# A symmetric triblock and its half diblock in strong segregation

**Problem.** Let A be polystyrene (PS) and B poly(dimethylsiloxane) (PDMS). A PS-*b*-PDMS-*b*-PS triblock has blocks of $fN$, $2(1-f)N$ and $fN$ segments, with $0<f<1$. Cutting its centre gives two PS-*b*-PDMS diblocks of $N$ segments each. In a lamellar melt the middle block is a *loop* if its two junctions lie on the same interface, and a *bridge* if they lie on opposite faces of a B layer. Let $q$ be the fraction of bridges.

Show by two methods that, in the leading strong-segregation limit and with $q$ free to adjust, the periods and the free energies per molecule obey

$$D_{\rm tri}=D_{\rm di},\qquad F_{\rm tri}=2F_{\rm di}.$$

Find what changes when $q$ is held fixed, and state what each method assumes.

## Model and conventions

**P1.** Each melt is monodisperse and incompressible. All segments have volume $v$. The statistical segment lengths are $b_A$ and $b_B$, and we write $n_A=fN$ and $n_B=(1-f)N$.

**P2.** The layers are flat, with period $D$. The junctions lie on sharp interfaces, each of which carries the same number of junctions per area. The interfacial tension $\gamma$ is independent of $D$, $N$ and the chain architecture.

**P3.** A block follows a path $z(t)$ within its own layer, where $z$ is the coordinate normal to the layers and $t$ counts segments. Its stretching energy is Gaussian,

$$\frac{3k_BT}{2b^2}\int\left(\frac{dz}{dt}\right)^2dt .$$

Within a layer the paths interact through incompressibility alone.

**P4.** The leading strong-segregation limit is defined by taking the free energy to be the sum of the interfacial and stretching energies, minimised over the distribution of paths and over $D$.

The A and B layers have half-widths $h_A=fD/2$ and $h_B=(1-f)D/2$. A period contains two interfaces, and each junction accounts for a volume $Nv$ in either melt. The area per junction is therefore $2Nv/D$, and the interfacial energy per junction is $\Gamma/D$ with $\Gamma=2\gamma Nv$.

In a layer of half-width $h$, put $s=t/n$ and $x=z/h$, measured from the interface at which the block starts. The layer is $0\le x\le2$, its midplane is $x=1$, and a dot denotes $d/ds$. There are three classes of path, all with $x(0)=0$:

- A **tail** (any A block, or the B block of a diblock) has contour length $\ell=1$ and a free end.
- A **loop** has $\ell=2$ and $x(2)=0$.
- A **bridge** has $\ell=2$ and $x(2)=2$.

A distribution of paths is *admissible* if it fills the layer uniformly. Averaging it with its mirror image changes neither its energy nor its uniform density, so we take it to be symmetric about the midplane. The stretching energy per $n$ segments is

$$\frac{3k_BTh^2}{2nb^2}\,\varepsilon,\qquad \varepsilon=\left\langle\frac1\ell\int_0^\ell\dot x^2\,ds\right\rangle, \tag{1}$$

where the brackets denote the average over paths.

The junctions are pinned to the interfaces, so the A and B layers can be minimised separately. Let $c$ be the greatest lower bound of $\varepsilon$ over admissible tails. Let $\varepsilon(q)$ be that over admissible middle blocks with bridge fraction $q$. Both are pure numbers independent of $D$ and $N$, since neither enters the scaled problem.

A diblock has one junction. A triblock has two junctions, two A tails and $2n_B$ segments of B. Hence

$$F_{\rm di}(D)=\frac\Gamma D+K(c)D^2,\qquad F_{\rm tri}(D,q)=2\left[\frac\Gamma D+K\big(\varepsilon(q)\big)D^2\right], \tag{2}$$

$$K(\varepsilon)=\frac{3k_BT}{8N}\left[\frac{f\,c}{b_A^2}+\frac{(1-f)\,\varepsilon}{b_B^2}\right]. \tag{3}$$

For $K>0$ the function $\Gamma/D+KD^2$ is convex and has a single minimum, with position and value

$$D^*=\left(\frac{\Gamma}{2K}\right)^{1/3},\qquad F^*=3\left(\frac{\Gamma^2K}{4}\right)^{1/3}. \tag{4}$$

It remains to prove that $\min_q\varepsilon(q)=c$, with $c$ positive and finite.

## Derivation 1: cutting and splicing

This method compares the two melts without finding their optimal paths.

**Step 1. Cutting gives a lower bound.** Take any admissible distribution of middle blocks $X(s)$, with any $q$, and cut each block at $s=1$. The first half is the tail $x_1(s)=X(s)$. The second half, read from its own junction, is the tail $x_2(s)=X(2-s)$ for a loop and $x_2(s)=2-X(2-s)$ for a bridge. In both cases

$$\int_0^2\dot X^2\,ds=\int_0^1\dot x_1^2\,ds+\int_0^1\dot x_2^2\,ds .$$

No segment has moved, so the tails are admissible, and by (1) they have the same $\varepsilon$ as the uncut blocks. That value cannot lie below the lower bound for tails. Thus

$$\varepsilon(q)\ge c\qquad\text{for every }q. \tag{5}$$

**Step 2. Splicing gives an upper bound.** Take any admissible distribution of tails. Replace each pair of tails that follow the same path $x(s)$ by the loop

$$X(s)=\begin{cases}x(s),&0\le s\le1,\\ x(2-s),&1\le s\le2.\end{cases}$$

In terms of distributions, each path $x$ passes its probability to the corresponding loop $X$, and the number of molecules is halved. The loop is continuous at $s=1$. A kink there costs nothing, because the energy contains first derivatives alone.

The loop has the segment positions and the energy of the two tails. Every value of $\varepsilon$ reached by admissible tails is therefore reached by admissible loops, so

$$\varepsilon(0)\le c. \tag{6}$$

Together, (5) and (6) give $\min_q\varepsilon(q)=\varepsilon(0)=c$.

**Step 3. The constant is positive and finite.** Straight tails $x=s$, starting from both faces, fill the layer uniformly and have $\varepsilon=1$. Hence $c\le1$.

For any tail, the Cauchy–Schwarz inequality gives $x(s)^2\le s\int_0^1\dot x^2\,ds'$, and integration over $s$ gives

$$\int_0^1x^2\,ds\le\frac12\int_0^1\dot x^2\,ds .$$

The coordinate $x$ is at least as large as the distance to the nearer interface. In a filled layer that distance is uniform on $[0,1]$, with mean square $1/3$. Hence $2/3\le c\le1$.

**Step 4. Conclusion.** By (2), at every value of $D$,

$$\min_qF_{\rm tri}(D,q)=2F_{\rm di}(D).$$

Two functions that differ by a factor of 2 have their minimum at the same place, and by Step 3 and (4) this minimum exists. Therefore

$$\boxed{D_{\rm tri}=D_{\rm di},\qquad F_{\rm tri}=2F_{\rm di}.}$$

**Step 5. Bounds at fixed $q$.** A bridge covers a distance 2 in a contour length 2, so Cauchy–Schwarz gives $\tfrac12\int_0^2\dot X^2\,ds\ge1$. Straight bridges $X=s$ attain this value and are admissible, so $\varepsilon(1)=1$. A mixture of admissible distributions is admissible, and mixing loops with straight bridges gives

$$c\le\varepsilon(q)\le(1-q)\,c+q. \tag{7}$$

If all tails and half-blocks, each read from its own junction, are constrained to follow $x=s$, every B half ends on the midplane. The halves can then be spliced into loops or bridges in any proportion, with $\varepsilon=1$ throughout. Under that added constraint the equivalence holds for every split. Without it, independence of the split would require $c=1$.

## Derivation 2: classical paths in a self-consistent field

This method solves each melt separately and compares the answers.

**Step 1. A criterion for the minimum.** Enforce incompressibility with a Lagrange multiplier $U(x)$, symmetric about the midplane; $-U$ is the reduced pressure field. Define the action of a path by

$$S=\frac1\ell\int_0^\ell\left[\dot x^2-U(x)\right]ds .$$

For any admissible distribution the segments sample $U$ uniformly, so

$$\varepsilon=\langle S\rangle+\bar U,\qquad \bar U=\int_0^1U\,dx . \tag{8}$$

Suppose that an admissible distribution consists of paths that each have the least action in their class. By (8), no other admissible distribution with the same class fractions has a smaller $\varepsilon$. It is thus enough to find one field with such a distribution.

Paths of least action obey the Euler–Lagrange equation, which has a first integral:

$$\ddot x=-\tfrac12U'(x),\qquad \dot x^2+U=\text{const}.$$

**Step 2. Tails.** A free end carries no tension, so $\dot x(1)=0$ wherever the end lies. The field

$$U=\omega^2x^2\quad(0\le x\le1),\qquad \omega=\frac\pi2,$$

meets this condition for every end position $y\le1$, with paths $x=y\sin\omega s$. Their action is

$$S=\omega^2y^2\int_0^1\cos2\omega s\,ds=0 .$$

Wirtinger's inequality states that $\int_0^1\dot x^2\,ds\ge\omega^2\int_0^1x^2\,ds$ when $x(0)=0$. Since $U\le\omega^2x^2$ across the whole layer, every tail has $S\ge0$. The sine paths therefore have the least action.

A sine path spends a contour length $dx/(\omega\sqrt{y^2-x^2})$ in the interval $dx$. If the amplitudes have distribution $g(y)$ on $0\le y\le H$, they supply the volume fraction

$$\phi(x)=\int_x^H\frac{g(y)\,dy}{\omega\sqrt{y^2-x^2}} .$$

Abel inversion, with $2\omega/\pi=1$, gives

$$g(y)=-\frac{d}{dy}\int_y^H\frac{x\,\phi(x)\,dx}{\sqrt{x^2-y^2}} . \tag{9}$$

For $\phi=1$ and $H=1$ the result is $g=y/\sqrt{1-y^2}$, which is non-negative and integrates to 1. The criterion is met, and (8) gives

$$c=\bar U=\frac{\omega^2}{3}=\frac{\pi^2}{12}. \tag{10}$$

This settles both layers of the diblock melt and the A layer of the triblock melt.

**Step 3. Loops.** For the middle blocks, let the loops reach as far as $x=H\le1$, and let bridges alone fill the zone from $H$ to the midplane. Take

$$U=\begin{cases}\omega^2x^2,&0\le x\le H,\\ \omega^2H^2,&H\le x\le1.\end{cases}$$

The paths $x=y\sin\omega s$ with $y\le H$ return to the interface at $s=2$ and have $S=0$. Wirtinger's inequality for an interval of length 2 with both ends fixed at zero has the same constant $\omega^2$. Again $U\le\omega^2x^2$, so these loops have the least action.

**Step 4. Bridges.** Write the first integral of a bridge as $\dot x^2+U=\omega^2R^2$, and define $\psi$ by $H=R\cos\psi$, with $0<\psi\le\pi/2$. The bridge follows $x=R\sin\omega s$ until it reaches $H$ at $s=1-\psi/\omega$. It then continues at the constant rate $\dot x=\omega R\sin\psi$.

Two conditions fix $R$ and $\psi$. The bridge must reach the midplane at $s=1$, so $H+R\psi\sin\psi=1$. The bridges must fill the central zone, so $q/\dot x=1$ there. Hence

$$R=\frac1{\cos\psi+\psi\sin\psi},\qquad q=\omega R\sin\psi . \tag{11}$$

Differentiation gives $dq/d\psi=\omega H^2$, so $q$ rises monotonically from 0 to 1 as $\psi$ goes from 0 to $\pi/2$.

To see that this bridge has the least action, use the inequality

$$\dot x^2-U\ge2|\dot x|\sqrt{\omega^2R^2-U}-\omega^2R^2 ,$$

which is the expansion of a square. It holds for any path and becomes an equality on the path just found. Integrating it across the layer gives the least action of a bridge:

$$S_b=2\int_0^1\sqrt{\omega^2R^2-U}\,dx-\omega^2R^2=\omega R^2\left(\sin\psi\cos\psi-\psi\cos2\psi\right). \tag{12}$$

**Step 5. Filling the layer.** For $x<H$ the loops must supply what the bridges leave:

$$\phi(x)=1-\frac{q}{\omega\sqrt{R^2-x^2}}=1-\frac{a}{\sqrt{R^2-x^2}},\qquad a=R\sin\psi .$$

With $u=\sqrt{H^2-y^2}$, the integral in (9) equals $u-a\arctan(u/a)$. Therefore

$$g(y)=\frac{y\sqrt{H^2-y^2}}{R^2-y^2}\ge0,\qquad \int_0^Hg\,dy=H-a\left(\frac\pi2-\psi\right)=1-q .$$

The loops have the required total weight, and the criterion of Step 1 is met for each $q$.

**Step 6. The energy.** Here $\bar U=\omega^2H^2(1-2H/3)$ and $\langle S\rangle=qS_b$. Substituting (11) and (12) in (8) gives

$$\varepsilon(q)=\frac{\pi^2}{4}\,\frac{\tfrac13\cos^3\psi+\sin^2\psi\cos\psi+\psi\sin^3\psi}{(\cos\psi+\psi\sin\psi)^3}. \tag{13}$$

The end values are $\varepsilon(0)=\pi^2/12$ and $\varepsilon(1)=1$.

Differentiating (13) gives $d\varepsilon/d\psi=\omega H^2S_b$, that is, $d\varepsilon/dq=S_b$. The bracket in (12) vanishes at $\psi=0$ and has derivative $2\psi\sin2\psi\ge0$, so $S_b>0$ for $q>0$. Thus $\varepsilon(q)$ increases strictly, and its minimum is $\varepsilon(0)=\pi^2/12$. This equals the value of $c$ found in (10).

**Step 7. Conclusion.** Both melts have the same stiffness in (2),

$$K_0=\frac{\pi^2k_BT}{32N}\left[\frac f{b_A^2}+\frac{1-f}{b_B^2}\right],$$

and (4) gives

$$\boxed{D_{\rm tri}=D_{\rm di}=\left(\frac{\gamma Nv}{K_0}\right)^{1/3},\qquad F_{\rm tri}=2F_{\rm di}=\frac{6\gamma Nv}{D_{\rm di}}.} \tag{14}$$

With the other parameters fixed, $D_{\rm di}\propto N^{2/3}$ and $F_{\rm di}\propto N^{1/3}$.

## The split held fixed

Let $w$ be the share of the diblock's stretching energy that is stored in B:

$$w=\frac{(1-f)/b_B^2}{f/b_A^2+(1-f)/b_B^2}.$$

Equations (3) and (4) then give

$$\frac{F_{\rm tri}(q)}{2F_{\rm di}}=\frac{D_{\rm di}}{D_{\rm tri}(q)}=\left[1+w\left(\frac{\varepsilon(q)}{c}-1\right)\right]^{1/3}. \tag{15}$$

For small $\psi$, (13) gives $\varepsilon/c=1+\psi^4+\dots$ and (11) gives $\psi=2q/\pi+\dots$. The ratio (15) therefore begins as

$$1+\frac w3\left(\frac{2q}{\pi}\right)^4+\dots$$

The split first enters at fourth order in $q$. Since $w<1$ and $\varepsilon\le1$, the ratio lies between 1 and $(12/\pi^2)^{1/3}$, or 1.067, for every split.

Suppose that the ideal mixing term $k_BT[q\ln q+(1-q)\ln(1-q)]$ is added to $F_{\rm tri}(q)$. It vanishes at $q=0$ and is never below $-k_BT\ln2$. At the new minimum, therefore, $F_{\rm tri}(q)-2F_{\rm di}\le k_BT\ln2$. Because $F_{\rm di}$ grows as $N^{1/3}$, the ratio (15) still tends to 1, and $q$ to 0, as $N\to\infty$.

**Numerical example.** Take a model of PS-*b*-PDMS-*b*-PS with $f$ = 0.5 at $T$ = 450 K. The assumed parameters are $N$ = 500, $v$ = 0.15 nm³, $b_A$ = 0.7 nm, $b_B$ = 0.6 nm and $\gamma$ = 0.006 J/m². The results belong to this model.

Equation (14) gives $D_{\rm di}$ = 36.53 nm and $F_{\rm di}/k_BT$ = 5.949, and the share of B is $w$ = 0.576. Equations (11), (13) and (15) give the triblock values:

| $q$ | $\varepsilon(q)/c$ | $D_{\rm tri}$ (nm) | $F_{\rm tri}/k_BT$ | $F_{\rm tri}/2F_{\rm di}$ |
|---|---|---|---|---|
| 0 | 1 | 36.53 | 11.897 | 1 |
| 1/4 | 1.0006 | 36.52 | 11.899 | 1.0001 |
| 1/2 | 1.0107 | 36.45 | 11.922 | 1.0021 |
| 3/4 | 1.0581 | 36.13 | 12.029 | 1.0110 |
| 1 | 1.2159 | 35.13 | 12.372 | 1.0399 |

Holding half of the middle blocks as bridges costs 0.024 $k_BT$ per molecule in this model, and shortens the period by less than one per cent.

The ratio $F_{\rm tri}/2F_{\rm di}$, which equals $D_{\rm di}/D_{\rm tri}$, is plotted against the fixed bridge fraction $q$ for $w$ = 0.576, with its fourth-order form and the upper bound that follows from (7) with $c=\pi^2/12$. Up to $q=1/2$ it stays close to 1 and follows the fourth-order form, well below the bound set by mixing loops with straight bridges. Most of the rise comes at larger $q$, and the ratio meets the bound at $q=1$, where it is 1.0399.

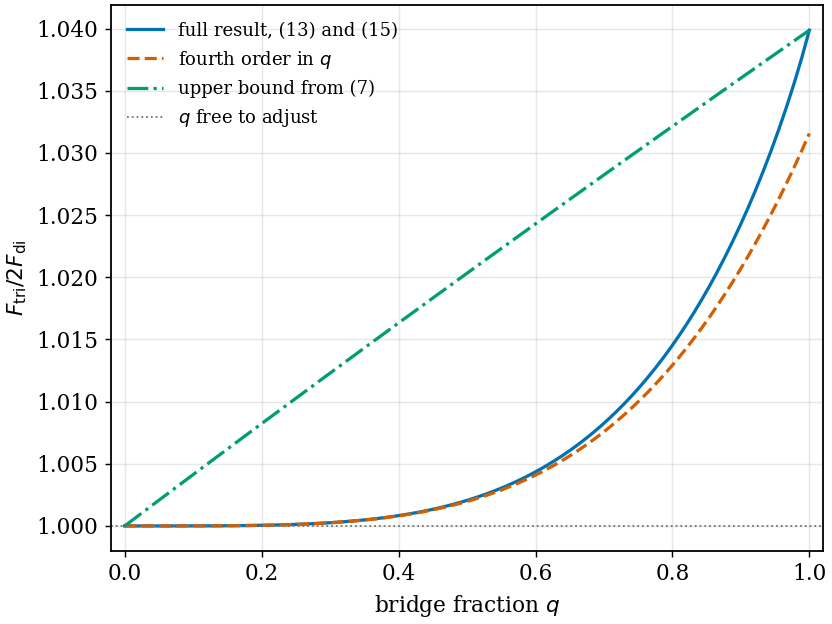

## What each route assumes

**Both routes** rest on P1–P4. They use a symmetric triblock, whose halves are both the diblock of the comparison, and the same $\gamma$, $v$, $b_A$, $b_B$ and $T$ in the two melts. The equalities of period and of free energy per $N$ segments refer to the minimum over $q$. For a prescribed $q$, (15) takes their place.

**Derivation 1** assumes in its cutting step that the stretching energy is a sum along the contour, unchanged when the contour is read backwards, and that the density depends on segment positions alone. Its splicing step assumes that the two legs of a loop may follow the same path $z(t)$, which P3 permits. Neither step uses the quadratic form of the energy; that form enters in the $D^2$ dependence of (2) and in the bounds of Steps 3 and 5. The route needs no field and no optimal path. It yields the equivalence and the bounds (7), and leaves $c$ between $2/3$ and 1.

**Derivation 2** uses the Gaussian form throughout, since it produces the harmonic equation of motion and allows Wirtinger's inequality to be applied. It uses monodispersity to give all tails and loops the single frequency $\omega$. It assumes that free ends and turning points may lie at any depth, so that $g(y)$ can be chosen to fill the layer. The form of $U$ is a trial choice, which the least-action criterion and the non-negative $g$ then justify. The route yields the equivalence, the value $c=\pi^2/12$ and the dependence (13) on the split.